A charged defect in a crystal is usually simulated in a periodically repeated cell, so the energy must be corrected for the defect's interaction with its own copies and with the neutralizing background. When the atoms can relax, that correction needs the static dielectric constant of the simulated crystal. This is found separately, from how the perfect crystal, simulated by the same method, polarizes in a small electric field. If the value used is too low, the corrected energy comes out too high. The curves show this shift for a point charge $qe$ in a uniform medium with silicon-like parameters, with no other correction terms included.

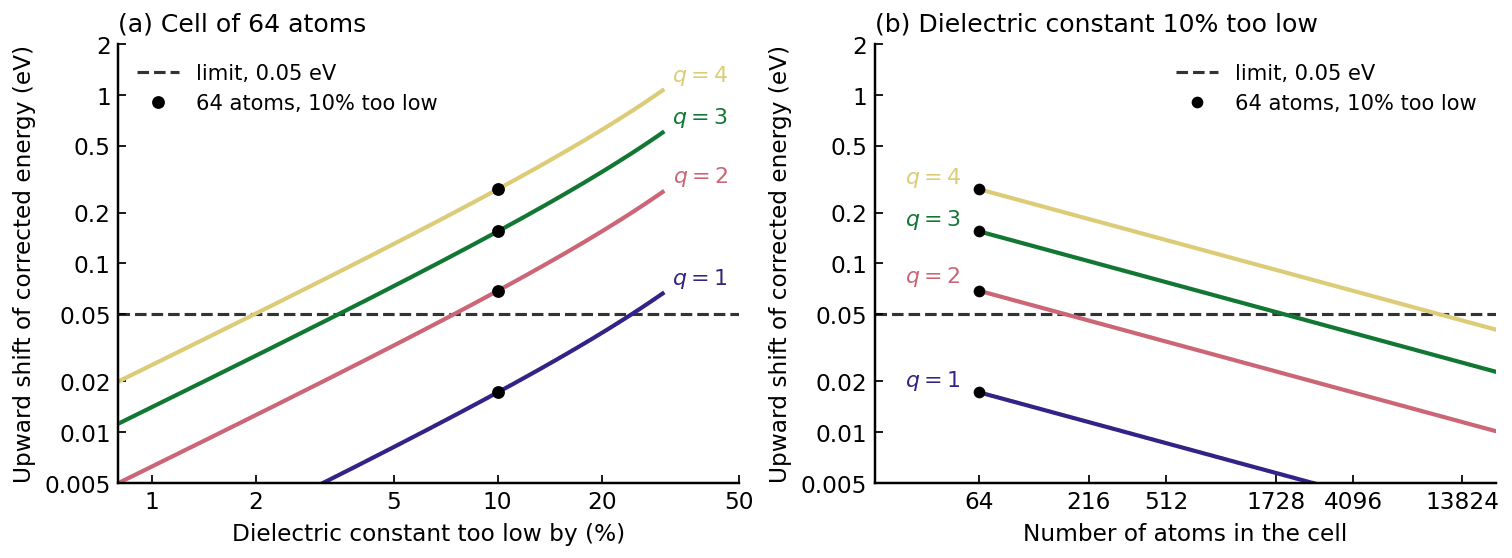

**Question.** Start from the black dots for $q=3$. Either a better dielectric constant or a larger cell can, on its own, bring the shift down to the dashed limit. Which pair gives the dielectric error needed in 64 atoms and the cell size needed at 10% error?

- **A.** 7.5%, or 170 atoms
- **B.** 3.5%, or 200 atoms
- **C.** 3.5%, or 1900 atoms
- **D.** 2%, or 11,000 atoms

**Answer: C.** The green curve meets the dashed line near 3.5% in panel (a), and just to the right of the 1728 tick in panel (b).

The two remedies differ so much because the shift falls as one over the cell's edge, while the atom count grows as the edge cubed. The shift must fall about threefold. That takes roughly a threefold smaller dielectric error, but about thirty times as many atoms.

**Why the others fail**

- **A** reads both crossings from the $q=2$ curves. For $q=3$, either remedy would leave the shift above 0.1 eV.
- **B** has the right dielectric error, but enlarges the cell only threefold, as if the shift fell in proportion to the atom count. The green line is still near 0.1 eV there.
- **D** reads both crossings from the $q=4$ curves. Either remedy would take $q=3$ well below the limit, to about 0.03 eV.